# The $g$ factor of a bound Dirac electron

## Premises and conventions

- One electron, of mass $m$ and charge $-e$ with $e>0$, has the static, central, electrostatic potential energy $V(r)$. The source of $V$ is fixed at the origin and has no magnetic moment.
- The fields are classical, so there are no radiative corrections and the electron has no anomalous moment. Each $g$ below belongs to this Dirac model.
- A uniform field $\mathbf B=B\hat{\mathbf z}$ is treated to first order. The energy $\mu_BB$ is taken to be small against the distance to other levels of the same parity.
- Units are SI, with $\mu_B=e\hbar/2m$ and the reduced Compton wavelength $\lambda_C=\hbar/mc$. The scalar $\alpha$ is the fine-structure constant. A prime means $d/dr$.

The Hamiltonian without magnetic field is

$$H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r),\qquad 
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad 
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Its eigenvalue $E$ includes the rest energy. The $g$ factor of a level is defined by the first-order shift of the sublevel $m_j$:

$$\Delta E=g\,\mu_BB\,m_j .\tag{1}$$

The spinor harmonics $\Omega_\kappa$ (index $m_j$ suppressed) are normalised two-component eigenfunctions of $\mathbf L^2$, $\mathbf J^2$ and $J_z$, where $\mathbf J=\mathbf L+\hbar\boldsymbol\sigma/2$. The label is $\kappa=-(l+1)$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. Hence $j(j+1)=\kappa^2-\tfrac14$ and $l(l+1)=\kappa(\kappa+1)$. With $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$,

$$\boldsymbol\sigma\cdot\mathbf L\,\Omega_\kappa=-\hbar(\kappa+1)\,\Omega_\kappa,\qquad \sigma_r\,\Omega_\kappa=-\Omega_{-\kappa},\tag{2}$$

where the second relation fixes the relative phase. A bound state is written with real radial functions $P$ and $Q$:

$$\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_\kappa\\ iQ(r)\,\Omega_{-\kappa}\end{pmatrix},\qquad \int_0^\infty(P^2+Q^2)\,dr=1 .\tag{3}$$

Both functions are taken to vanish at the origin and to decay faster than any power at infinity.

## Problem 1. Radial equations

Find the equations that $H_0\psi=E\psi$ imposes on $P$ and $Q$.

**Solution.** The Pauli identity gives $\boldsymbol\sigma\cdot\mathbf p=\sigma_r\,(-i\hbar\,\partial_r+i\,\boldsymbol\sigma\cdot\mathbf L/r)$. With (2), for a radial function $f$,

$$\boldsymbol\sigma\cdot\mathbf p\;\frac fr\,\Omega_\kappa=\frac{i\hbar}{r}\Big(f'+\frac\kappa r f\Big)\Omega_{-\kappa}.$$

Apply this to the upper component of (3), and with $\kappa\to-\kappa$ to the lower one. The lower and upper rows of the Dirac equation become, in that order,

$$P'=-\frac\kappa rP+\frac{E-V+mc^2}{\hbar c}\,Q,\qquad 
Q'=\frac\kappa rQ-\frac{E-V-mc^2}{\hbar c}\,P.\tag{4}$$

## Problem 2. The Zeeman shift as a radial integral

Show that

$$g=\frac{2}{\lambda_C}\,\frac{\kappa}{j(j+1)}\int_0^\infty rPQ\,dr .\tag{5}$$

**Solution.** *Perturbation.* Replace $\mathbf p$ by $\mathbf p+e\mathbf A$, with $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. The added term is

$$H_B=ec\,\boldsymbol\alpha\cdot\mathbf A=\tfrac12\,ecB\,(\mathbf r\times\boldsymbol\alpha)_z .$$

It commutes with $J_z$ and with parity. It therefore connects neither different $m_j$ nor the states $\kappa$ and $-\kappa$, whose parities are opposite. The shift is the expectation value $\langle H_B\rangle$, even if those two states are degenerate.

*Spin algebra.* Put $S=(\hat{\mathbf r}\times\boldsymbol\sigma)_z=\boldsymbol\sigma\cdot(\hat{\mathbf z}\times\hat{\mathbf r})$. Since $\boldsymbol\alpha$ couples the upper to the lower component,

$$\Delta E=\tfrac12ecB\int_0^\infty rPQ\,dr\;\Big[\,i\langle\Omega_\kappa|S|\Omega_{-\kappa}\rangle-i\langle\Omega_{-\kappa}|S|\Omega_\kappa\rangle\Big].$$

By (2) the bracket equals $-i\langle\Omega_\kappa|[S,\sigma_r]|\Omega_\kappa\rangle$. The rule $[\boldsymbol\sigma\cdot\mathbf a,\boldsymbol\sigma\cdot\mathbf b]=2i\,\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$ gives

$$[S,\sigma_r]=2i\,u_z,\qquad \mathbf u=\hat{\mathbf r}\,\sigma_r-\boldsymbol\sigma .$$

The bracket is thus $2\langle u_z\rangle$, with the average taken over $\Omega_\kappa$.

*Angular average.* The operator $\mathbf u$ is a vector under the rotations generated by $\mathbf J$. Within one multiplet the projection theorem gives

$$\langle u_z\rangle=\frac{m_j\,\langle\mathbf J\cdot\mathbf u\rangle}{\hbar\,j(j+1)} .$$

From $\mathbf L\cdot\hat{\mathbf r}=0$ follows $\mathbf J\cdot\hat{\mathbf r}\,\sigma_r=\tfrac12\hbar\sigma_r^2=\tfrac12\hbar$. From (2) follows $\langle\mathbf J\cdot\boldsymbol\sigma\rangle=-\hbar(\kappa+1)+\tfrac32\hbar=\hbar(\tfrac12-\kappa)$. The difference is $\langle\mathbf J\cdot\mathbf u\rangle=\hbar\kappa$, so

$$\Delta E=ecB\,\frac{\kappa\,m_j}{j(j+1)}\int_0^\infty rPQ\,dr .$$

Compare with (1) and use $ec/\mu_B=2/\lambda_C$ to obtain (5).

## Problem 3. Eliminating the potential

Express $g$ through $\langle\beta\rangle=\int_0^\infty(P^2-Q^2)\,dr$ for a general $V(r)$. Compare the result with the Landé factor.

**Solution.** Multiply the first equation of (4) by $P$ and the second by $Q$, and add. The terms in $E-V$ cancel:

$$\tfrac12\,(P^2+Q^2)'=-\frac\kappa r\,(P^2-Q^2)+\frac{2}{\lambda_C}\,PQ .$$

Multiply by $r$ and integrate. On the left, integration by parts leaves no boundary term, and the normalisation (3) gives $-\tfrac12$. Therefore

$$\frac2{\lambda_C}\int_0^\infty rPQ\,dr=\kappa\langle\beta\rangle-\tfrac12 ,$$

and (5) becomes

$$g=\frac{\kappa}{j(j+1)}\Big(\kappa\langle\beta\rangle-\tfrac12\Big).\tag{6}$$

The normalisation also gives $\langle\beta\rangle=1-2\int Q^2\,dr$. Hence

$$g=g_L-\frac{2\kappa^2}{j(j+1)}\int_0^\infty Q^2\,dr,\qquad g_L=\frac{\kappa(\kappa-\frac12)}{j(j+1)}=\frac{2\kappa}{2\kappa+1}.\tag{7}$$

Substituting $j(j+1)=\kappa^2-\tfrac14$ and $l(l+1)=\kappa(\kappa+1)$ shows that $g_L$ is the Landé factor for orbital factor 1 and spin factor 2:

$$g_L=\frac32+\frac{\frac34-l(l+1)}{2j(j+1)} .$$

The function $Q$ cannot vanish identically, because (4) would then give $P\propto r^{-\kappa}$, which is not normalisable. A bound state therefore has $g<g_L$. The deficit is proportional to the weight of the lower component.

## Problem 4. Virial theorem and the point Coulomb field

Relate $\langle\beta\rangle$ to the energy, for a state with finite $\langle V\rangle$ and $\langle rV'\rangle$. Then find $g$ for a point nucleus of charge $Ze$.

**Solution.** The canonical commutators give

$$[\mathbf r\cdot\mathbf p,\,H_0]=i\hbar\,\big(c\,\boldsymbol\alpha\cdot\mathbf p-rV'\big).$$

The left side has zero expectation value in a bound eigenstate. This is the virial theorem, $\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle=\langle rV'\rangle$. Insert it into $E=\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle+mc^2\langle\beta\rangle+\langle V\rangle$:

$$mc^2\langle\beta\rangle=E-\langle V+rV'\rangle .\tag{8}$$

For the point nucleus put $\zeta=Z\alpha$, assume $\zeta<1$, and let $V$ vanish at infinity:

$$V=-\frac{Ze^2}{4\pi\varepsilon_0r}=-\frac{\zeta\hbar c}{r}.$$

Then $V+rV'=0$, so $\langle\beta\rangle=E/mc^2$. Equation (6) turns into the **Breit–Margenau formula**

$$\boxed{\,g=\frac{\kappa}{j(j+1)}\Big(\kappa\,\frac{E}{mc^2}-\frac12\Big)\,}\tag{9}$$

In a point Coulomb field the energy and the label $\kappa$ of a bound level determine its $g$ factor.

## Problem 5. The lowest Coulomb levels

(a) Solve (4) for the $1s$ state and find its $g$ factor. (b) Check the result with the integral (5). (c) Find $g$ for the levels with principal quantum number $n=2$.

**Solution.** (a) Here $\kappa=-1$ and $j(j+1)=\tfrac34$. Put $\rho=r/\lambda_C$ and $\eta=E/mc^2$, and try the nodeless form

$$P=C\rho^\gamma e^{-b\rho},\qquad Q=qP,$$

with constants $C$, $\gamma$, $b$ and $q$. Equations (4) become

$$\frac\gamma\rho-b=\frac1\rho+q\Big(\eta+1+\frac\zeta\rho\Big),\qquad 
q\Big(\frac\gamma\rho-b\Big)=-\frac q\rho-\Big(\eta-1+\frac\zeta\rho\Big).$$

The terms in $1/\rho$ require $\gamma-1=q\zeta$ and $q(\gamma+1)=-\zeta$. The root that makes $P$ vanish at the origin is

$$\gamma=\sqrt{1-\zeta^2},\qquad q=-\frac{\zeta}{1+\gamma},\qquad q^2=\frac{1-\gamma}{1+\gamma}.$$

The constant terms require $-b=q(1+\eta)$ and $-bq=1-\eta$, so $q^2=(1-\eta)/(1+\eta)$. Comparison gives $\eta=\gamma$, and then $b=\zeta$. With $E=\gamma mc^2$, formula (9) yields

$$\boxed{\,g(1s)=\tfrac23\Big[1+2\sqrt{1-(Z\alpha)^2}\,\Big]\,}\tag{10}$$

(b) The radial density $P^2+Q^2$ is proportional to $\rho^{2\gamma}e^{-2\zeta\rho}$. A ratio of two gamma functions gives $\langle r\rangle=\lambda_C(2\gamma+1)/2\zeta$. Since $q/(1+q^2)=-\zeta/2$,

$$\int_0^\infty rPQ\,dr=\frac{q}{1+q^2}\,\langle r\rangle=-\frac{\lambda_C}{4}\,(2\gamma+1).$$

The prefactor in (5) is $-8/(3\lambda_C)$, and (10) follows again. The weight of the lower component is

$$\int_0^\infty Q^2\,dr=\frac{q^2}{1+q^2}=\frac{1-\gamma}{2}.\tag{11}$$

(c) The bound levels of the Dirac equation in the point Coulomb field obey the Sommerfeld fine-structure formula

$$\eta=\Bigg[1+\frac{\zeta^2}{\big(n-|\kappa|+\sqrt{\kappa^2-\zeta^2}\,\big)^2}\Bigg]^{-1/2}.\tag{12}$$

For $n=2$ and $|\kappa|=1$, simplify with $(1+\gamma)^2+\zeta^2=2(1+\gamma)$. Formula (9) then gives:

| Level | $\kappa$ | $\eta$ | $g$ | $g_L$ |
|---|---|---|---|---|
| $2s_{1/2}$ | $-1$ | $\sqrt{(1+\gamma)/2}$ | $\tfrac23(2\eta+1)$ | $2$ |
| $2p_{1/2}$ | $+1$ | $\sqrt{(1+\gamma)/2}$ | $\tfrac23(2\eta-1)$ | $\tfrac23$ |
| $2p_{3/2}$ | $-2$ | $\sqrt{1-\zeta^2/4}$ | $\tfrac4{15}(4\eta+1)$ | $\tfrac43$ |

The two degenerate levels with $j=\tfrac12$ differ in $g$ by $\tfrac43$, independently of $Z$.

## Problem 6. Order $\alpha^2$ in a general central potential

Expand in $1/c$ at fixed $m$ and $V(r)$. Assume that the state has a Schrödinger limit with finite mean kinetic energy $\langle T\rangle\ll mc^2$, where $T=\mathbf p^2/2m$. Find the leading correction to $g_L$, and check it for the Coulomb field.

**Solution.** Write $E=mc^2+W$. To leading order $E-V+mc^2$ equals $2mc^2$, and the first equation of (4) gives

$$Q=\frac{\lambda_C}{2}\Big(P'+\frac\kappa rP\Big).$$

Insert this into the second equation:

$$-\frac{\hbar^2}{2m}\Big(P''-\frac{\kappa(\kappa+1)}{r^2}P\Big)+VP=WP .$$

This is the radial Schrödinger equation, because $\kappa(\kappa+1)=l(l+1)$. The integral of $Q^2$ already carries a factor $1/c^2$, so the normalised Schrödinger function may be used for $P$ in it. Integration by parts converts the cross term, $2\kappa\int PP'\,dr/r=\kappa\int P^2\,dr/r^2$. Thus

$$\int_0^\infty Q^2\,dr=\frac{\lambda_C^2}{4}\int_0^\infty\Big(P'^2+\frac{l(l+1)}{r^2}P^2\Big)dr=\frac{\langle T\rangle}{2mc^2}.$$

Equation (7) becomes

$$g=g_L-\frac{\kappa^2}{j(j+1)}\,\frac{\langle T\rangle}{mc^2}.\tag{13}$$

The Hartree energy is $E_h=\alpha^2mc^2$, so $\langle T\rangle/mc^2=\alpha^2\langle T\rangle/E_h$ and the correction is of order $\alpha^2$. For an $s$ electron, to this order and in any central potential that meets the premises,

$$\boxed{\,g=2-\frac43\,\frac{\langle T\rangle}{mc^2}\,}\tag{14}$$

*Coulomb check.* The nonrelativistic virial theorem gives $\langle T\rangle=-W=\zeta^2mc^2/2n^2$. Expansion of (12) gives $\eta=1-\zeta^2/2n^2+O(\zeta^4)$, so (9) reproduces (13). For the ground state, (10) expands to

$$g(1s)=2-\tfrac23\zeta^2-\tfrac16\zeta^4+O(\zeta^6).\tag{15}$$

Its first two terms are (14) with $\langle T\rangle=\tfrac12\zeta^2mc^2$.

The $1s$ level falls furthest below its Landé value in the plot of $g-g_L$ against $Z$, drawn from (9) for the levels $n=1$ and $n=2$ of a point nucleus. The levels $2s_{1/2}$ and $2p_{1/2}$ share one curve, because they have the same energy and the same $|\kappa|$. The result (14) of order $\alpha^2$ follows the exact $1s$ curve at small $Z$, but as $\zeta\to1$ it gives a deficit of $\tfrac23$, only half of the exact $\tfrac43$.

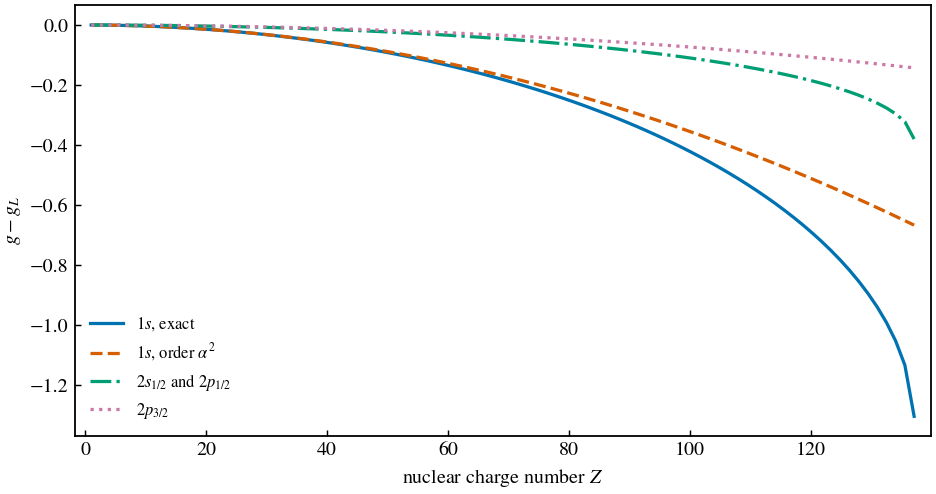

## Problem 7. A field that is not a point Coulomb field

Spread the nuclear charge uniformly over a sphere of radius $R$. Find the change of $g(1s)$ to leading order in $\zeta$ and in $R/a$, where $a=\lambda_C/\zeta$ is the Bohr radius of the ion.

**Solution.** Outside the sphere $V$ is unchanged. Inside,

$$V=-\frac{\zeta\hbar c}{2R}\Big(3-\frac{r^2}{R^2}\Big),\qquad V+rV'=-\frac{3\zeta\hbar c}{2R}\Big(1-\frac{r^2}{R^2}\Big).$$

The second expression is not zero, so (6) and (8) take the place of (9). To the stated order the density inside the sphere is the Schrödinger value $|\psi(0)|^2=1/\pi a^3$. First-order perturbation theory gives

$$\delta E=|\psi(0)|^2\int_0^R\Big(V+\frac{\zeta\hbar c}{r}\Big)4\pi r^2\,dr=\frac{2\pi}{5}\,\zeta\hbar c\,R^2|\psi(0)|^2=\frac25\,\zeta^4\Big(\frac{R}{\lambda_C}\Big)^2mc^2 .$$

With the same density,

$$\langle V+rV'\rangle=-\frac{4\pi}{5}\,\zeta\hbar c\,R^2|\psi(0)|^2=-2\,\delta E .$$

By (8), $mc^2\,\delta\langle\beta\rangle=3\,\delta E$. For $\kappa=-1$, equation (6) gives $\delta g=\tfrac43\,\delta\langle\beta\rangle$. Hence

$$\delta g=\frac{4\,\delta E}{mc^2}=\frac85\,\zeta^4\Big(\frac{R}{\lambda_C}\Big)^2 .\tag{16}$$

Inserting the shifted energy into (9) would give one third of this value, because it omits the last term of (8).

*Check with (14).* At fixed $V$ the Hellmann–Feynman theorem gives $\langle T\rangle=-m\,\partial W/\partial m$. Since $\delta E\propto a^{-3}\propto m^3$, the kinetic energy changes by $-3\,\delta E$. Equation (14) then returns $\delta g=4\,\delta E/mc^2$.

## Problem 8. The $1s$ electron of C$^{5+}$

Treat C$^{5+}$ as one electron bound to a fixed, spinless nucleus with $Z=$ 6.

(a) Find $g(1s)$ for a point nucleus.
(b) Compare with the result of order $\alpha^2$.
(c) Find the change of $g$ for a model nucleus, a uniformly charged sphere with the assumed radius $R=$ 3 fm.
(d) For the point nucleus, find the Zeeman splitting at $B=$ 4 T and check the weak-field premise.

**Solution.** (a) With $1/\alpha=$ 137.035999, the parameters are $\zeta=$ 0.04378412 and $\gamma=$ 0.999041016. The binding energy is $(1-\gamma)mc^2=$ 490.04 eV. By (11) the lower component has the weight 4.7949 × 10⁻⁴. Equation (10) gives

**$g(1s)=$ 1.998721354.**

This lies below the Landé value 2 by 0.00127865, which is $\tfrac83$ of the weight of the lower component, as (7) requires.

(b) The Schrödinger kinetic energy is $\langle T\rangle=\tfrac12\zeta^2mc^2=$ 489.80 eV, so $\langle T\rangle/mc^2=$ 9.58524 × 10⁻⁴. Equation (14) gives $g=$ 1.998721967, which exceeds the value from (10) by 6.131 × 10⁻⁷. The next term of (15) has the magnitude $\zeta^4/6=$ 6.125 × 10⁻⁷. It accounts for the difference to better than one percent.

(c) The Bohr radius of the ion is $a=$ 8820 fm, so $R/a=$ 3.4 × 10⁻⁴. Both this ratio and $\zeta$ are small, as Problem 7 assumes. Equation (16) gives $\delta g=$ 3.5 × 10⁻¹⁰ for the model nucleus. The shift is positive and less than a thousandth of the magnitude of the $\zeta^4$ term.

(d) By (1) the sublevels $m_j=\pm\tfrac12$ move by $\pm\tfrac12g\mu_BB$, with $m_j=+\tfrac12$ on top. The nearest other level of the same parity is $2s_{1/2}$, which by (12) lies 367.5 eV higher. The ratio of $\mu_BB$ to this distance is 6.3 × 10⁻⁷, so the weak-field premise holds.

The splitting is $g\mu_BB=$ 0.46277 meV, and its frequency is $\nu=g\mu_BB/h=$ 111.898 GHz. For $g=2$ the frequency would be 111.970 GHz. In the Dirac model, binding to the carbon nucleus lowers the spin-flip frequency of the $1s$ electron by 71.58 MHz.